\section{First-order free energy of the Fr\"ohlich polaron}

\subsection*{Premises and conventions}

One electron moves in an isotropic parabolic band of mass $m$ and couples linearly to longitudinal optical phonons of a single angular frequency $\omega$. The crystal is a continuum of volume $\Omega$ with periodic boundary conditions. With SI electrostatics the Hamiltonian is
\begin{equation}
H=\frac{\mathbf p^2}{2m}+\sum_{\mathbf k}\hbar\omega\,a^\dagger_{\mathbf k}a_{\mathbf k}
+\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+V^*_{\mathbf k}a^\dagger_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\right),
\label{eq:H}
\end{equation}
\begin{equation}
|V_{\mathbf k}|^2=\frac{4\pi\alpha(\hbar\omega)^2\ell}{\Omega k^2},\qquad
\ell=\sqrt{\frac{\hbar}{2m\omega}},
\label{eq:V}
\end{equation}
\begin{equation}
\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\sqrt{\frac{m}{2\hbar\omega}}
\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\label{eq:alpha}
\end{equation}
Here $\varepsilon_\infty$ and $\varepsilon_s$ are the high-frequency and static relative permittivities. The zero-point energy of the phonons is left out, and so is the mode $\mathbf k=0$. Sums over $\mathbf k$ carry a large cutoff, which is removed after averaging, and $\Omega\to\infty$ is taken.

Let $\beta=1/k_BT$ and $b=\hbar\omega/k_BT$. With $Z_e$ and $Z_{ph}$ the partition functions of the free electron and the free phonons, the quantity sought is
\begin{equation}
\Delta F=-k_BT\ln\frac{Z}{Z_eZ_{ph}} .
\label{eq:def}
\end{equation}

\subsection*{Elimination of the phonons}

The Trotter product formula, with the electron in the position representation, turns the trace over the electron into an integral over closed paths $\mathbf r(\tau)$, $0\le\tau\le\hbar\beta$, with the positive weight of a free particle. Along a given path the phonons feel the interaction
\begin{equation}
A(\tau)=\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{-\omega\tau}e^{i\mathbf k\cdot\mathbf r(\tau)}
+V^*_{\mathbf k}a^\dagger_{\mathbf k}e^{\omega\tau}e^{-i\mathbf k\cdot\mathbf r(\tau)}\right).
\end{equation}
This is linear in the phonon operators, and its thermal mean vanishes. Wick's theorem for the thermal state of free phonons therefore gives, with $\mathcal T$ the ordering in $\tau$,
\begin{equation}
\left\langle\mathcal T e^{-\frac1\hbar\int_0^{\hbar\beta}A\,d\tau}\right\rangle_{ph}=e^{S},\qquad
S=\frac1{2\hbar^2}\int_0^{\hbar\beta}\!\!\int_0^{\hbar\beta}\!d\tau\,d\sigma\,
\langle\mathcal T A(\tau)A(\sigma)\rangle_{ph}.
\end{equation}
Let $u=|\tau-\sigma|$ and $\bar n=1/(e^b-1)$. The pair $aa^\dagger$ contributes $(\bar n+1)e^{-\omega u}$ and the pair $a^\dagger a$ contributes $\bar n e^{\omega u}$, with opposite phases. Since $|V_{\mathbf k}|=|V_{-\mathbf k}|$, the second phase may be reversed under the sum, so that
\begin{equation}
S=\frac1{2\hbar^2}\int_0^{\hbar\beta}\!\!\int_0^{\hbar\beta}\!d\tau\,d\sigma\,G(u)
\sum_{\mathbf k}|V_{\mathbf k}|^2e^{i\mathbf k\cdot[\mathbf r(\tau)-\mathbf r(\sigma)]},
\label{eq:S}
\end{equation}
\begin{equation}
G(u)=(\bar n+1)e^{-\omega u}+\bar n e^{\omega u}
=\frac{\cosh(\omega u-b/2)}{\sinh(b/2)} .
\end{equation}
The terms $\mathbf k$ and $-\mathbf k$ are complex conjugates, hence $S$ is real.

\subsection*{First order and the Jensen bound}

Let $\langle\cdots\rangle_0$ be the average over closed free-particle paths. Then $Z/(Z_eZ_{ph})=\langle e^S\rangle_0$. The exponential is convex, $S$ is real and the path weight is positive, so Jensen's inequality gives $\langle e^S\rangle_0\ge e^{\langle S\rangle_0}$. Consequently
\begin{equation}
\Delta F\le\Delta F_1,\qquad \Delta F_1=-k_BT\langle S\rangle_0 .
\label{eq:jensen}
\end{equation}
Because $S$ is proportional to $\alpha$, expansion of the logarithm shows that $\Delta F_1$ is also the term of first order in $\alpha$.

\subsection*{Average over free paths}

Let $H_e=\mathbf p^2/2m$. In operator form the required average is
\begin{equation}
\left\langle e^{i\mathbf k\cdot[\mathbf r(\tau)-\mathbf r(\sigma)]}\right\rangle_0
=\frac1{Z_e}\,\mathrm{Tr}\left[e^{-(\hbar\beta-u)H_e/\hbar}e^{i\mathbf k\cdot\mathbf r}
e^{-uH_e/\hbar}e^{-i\mathbf k\cdot\mathbf r}\right]
\end{equation}
for $\tau>\sigma$; the other order follows by $\mathbf k\to-\mathbf k$. The phase factors shift $\mathbf p$ to $\mathbf p-\hbar\mathbf k$ in the middle exponential. In the momentum representation the exponent is then $-1/(2m\hbar)$ times
\begin{equation}
(\hbar\beta-u)\mathbf p^2+u(\mathbf p-\hbar\mathbf k)^2
=\hbar\beta\left(\mathbf p-\frac{u\mathbf k}{\beta}\right)^2+\hbar^2k^2D(u),\qquad
D(u)=u\left(1-\frac{u}{\hbar\beta}\right).
\end{equation}
The shifted Gaussian integral over $\mathbf p$ cancels against $Z_e$. What remains is
\begin{equation}
\left\langle e^{i\mathbf k\cdot[\mathbf r(\tau)-\mathbf r(\sigma)]}\right\rangle_0
=e^{-\hbar k^2D(u)/2m}=e^{-\omega D(u)k^2\ell^2}.
\end{equation}

For $\Omega\to\infty$ and any function $f$ of $q=k\ell$, Eq.~\eqref{eq:V} gives
\begin{equation}
\sum_{\mathbf k}|V_{\mathbf k}|^2f(k\ell)
=\frac{\Omega}{2\pi^2}\int_0^\infty k^2|V_{\mathbf k}|^2f(k\ell)\,dk
=\frac{2\alpha(\hbar\omega)^2}{\pi}\int_0^\infty f(q)\,dq .
\label{eq:ksum}
\end{equation}
With the Gaussian $f=e^{-\omega Dq^2}$ this becomes
\begin{equation}
\sum_{\mathbf k}|V_{\mathbf k}|^2e^{-\omega D(u)k^2\ell^2}
=\frac{\alpha(\hbar\omega)^2}{\sqrt{\pi\omega D(u)}} .
\end{equation}

\subsection*{Imaginary-time integral}

Both $G$ and $D$ are unchanged under $u\to\hbar\beta-u$. For a function $g(u)$ with this symmetry,
\begin{equation}
\int_0^{\hbar\beta}\!\!\int_0^{\hbar\beta}g(|\tau-\sigma|)\,d\tau\,d\sigma
=2\int_0^{\hbar\beta}(\hbar\beta-u)g(u)\,du=\hbar\beta\int_0^{\hbar\beta}g(u)\,du .
\end{equation}
Setting $x=\omega u$ and using $k_BT=\hbar\omega/b$, one finds
\begin{equation}
\Delta F_1=-\frac{\alpha\hbar\omega}{2\sqrt\pi\,\sinh(b/2)}
\int_0^b\frac{\cosh(x-b/2)}{\sqrt{x(1-x/b)}}\,dx .
\label{eq:xint}
\end{equation}
Substitute $x=\frac b2(1+\cos\theta)$. The square root becomes $\frac{\sqrt b}{2}\sin\theta$, and the length element becomes $\frac b2\sin\theta\,d\theta$ with $\theta$ running from $0$ to $\pi$. The integral is therefore
\begin{equation}
\sqrt b\int_0^\pi\cosh\left(\frac b2\cos\theta\right)d\theta=\pi\sqrt b\,I_0(b/2),
\end{equation}
by the integral representation of the modified Bessel function $I_0$. The result is
\begin{equation}
\boxed{\;\Delta F\le\Delta F_1=-\alpha\hbar\omega\,\frac{\sqrt{\pi b}}{2}\,
\frac{I_0(b/2)}{\sinh(b/2)},\qquad b=\frac{\hbar\omega}{k_BT}\;}
\label{eq:result}
\end{equation}

\subsection*{Limits and the polaron mass}

For $b\to0$, $I_0(b/2)\to1$ and $\sinh(b/2)\to b/2$, so
\begin{equation}
\Delta F_1\to-\alpha\hbar\omega\sqrt{\frac{\pi}{b}}=-\alpha\sqrt{\pi\hbar\omega k_BT}.
\end{equation}
For $b\to\infty$, the expansion $I_0(z)=e^z(2\pi z)^{-1/2}[1+1/(8z)+O(z^{-2})]$ at $z=b/2$, together with $\sinh(b/2)\to e^{b/2}/2$, gives
\begin{equation}
\Delta F_1=-\alpha\hbar\omega\left[1+\frac1{4b}+O(b^{-2})\right].
\label{eq:low}
\end{equation}

The term in $1/b$ can be derived separately from the polaron mass. At zero temperature, second-order perturbation theory in $V_{\mathbf k}$ gives for small total momentum $\mathbf P$
\begin{equation}
E(P)=\frac{P^2}{2m}-\sum_{\mathbf k}
\frac{|V_{\mathbf k}|^2}{\hbar\omega(1+k^2\ell^2)-\hbar\mathbf k\cdot\mathbf P/m} .
\end{equation}
Expand the fraction to second order in $\mathbf P$. The linear term vanishes on averaging over the directions of $\mathbf k$, and $(\hbar\mathbf k\cdot\mathbf P/m)^2$ averages to $\hbar^2k^2P^2/3m^2=2\hbar\omega q^2P^2/3m$. Equation~\eqref{eq:ksum} then yields
\begin{equation}
E(P)=\frac{P^2}{2m}-\frac{2\alpha\hbar\omega}{\pi}\int_0^\infty\frac{dq}{1+q^2}
-\frac{4\alpha P^2}{3\pi m}\int_0^\infty\frac{q^2\,dq}{(1+q^2)^3}.
\end{equation}
The integrals equal $\pi/2$ and $\pi/16$, hence
\begin{equation}
E(P)=-\alpha\hbar\omega+\frac{P^2}{2m}\left(1-\frac\alpha6\right),\qquad
m^*=m\left(1+\frac\alpha6\right)+O(\alpha^2).
\end{equation}
When $k_BT\ll\hbar\omega$, the thermal momenta lie in this parabolic range. The momentum integral then changes by the factor $(m^*/m)^{3/2}$, and to first order in $\alpha$
\begin{equation}
\Delta F=-\alpha\hbar\omega-\frac32k_BT\ln\frac{m^*}{m}
=-\alpha\hbar\omega-\frac{\alpha k_BT}{4},
\end{equation}
in agreement with Eq.~\eqref{eq:low}.

$-\Delta F_1/(\alpha\hbar\omega)$ is plotted against $k_BT/\hbar\omega$ from Eq.~\eqref{eq:result}, together with its two limiting forms; in these scaled variables no parameter remains to be fixed. The full result follows the two terms of Eq.~\eqref{eq:low} at low temperature and approaches the square-root law at high temperature. In between it lies above both, so each limiting form underestimates the magnitude of $\Delta F_1$ there.

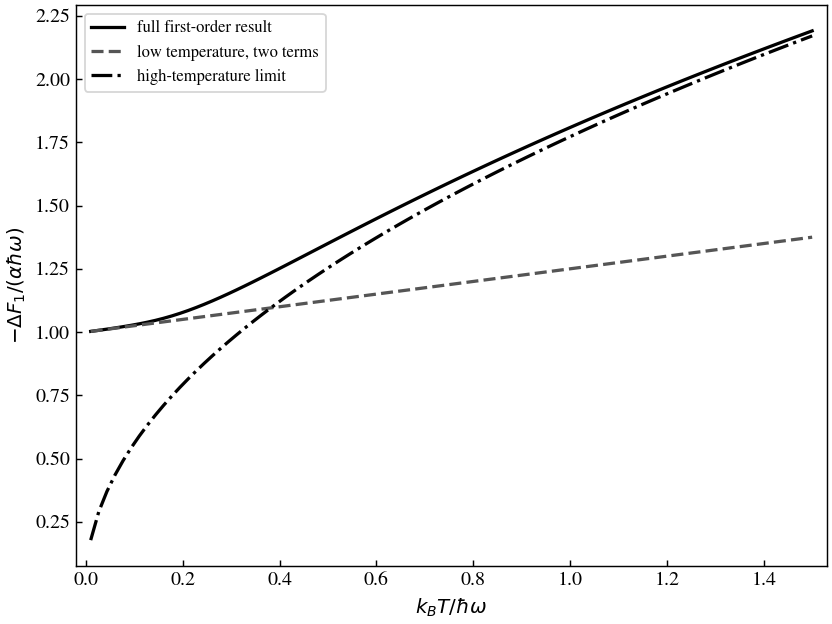

\subsection*{Illustration: a model of AgBr at 20 K}

Compiled values for AgBr at 300 K (Rakita, 2019) are $\varepsilon_s=12.5$, $\varepsilon_\infty=4.7$ and a longitudinal optical wavenumber $\tilde\nu=\omega/2\pi c=129.9\ \mathrm{cm^{-1}}$. The model assumes that they hold unchanged at $20$ K, and it assumes a band mass $m=0.2\,m_e$, with $m_e$ the free-electron mass. The phonon energy is $\hbar\omega=hc\tilde\nu=16.1$ meV, so $b=9.34$. Equation~\eqref{eq:alpha} gives $\alpha=1.73$.

Equation~\eqref{eq:result} then yields
\begin{equation}
\Delta F\le\Delta F_1=-28.66\ \mathrm{meV}.
\end{equation}
The zero-temperature value $-\alpha\hbar\omega$ is $-27.79$ meV, and the two terms written out in Eq.~\eqref{eq:low} give $-28.54$ meV. Since $\alpha$ exceeds 1 here, $\Delta F_1$ is stated as an upper bound on the model's free-energy shift; by Eq.~\eqref{eq:jensen} the bound requires no small $\alpha$.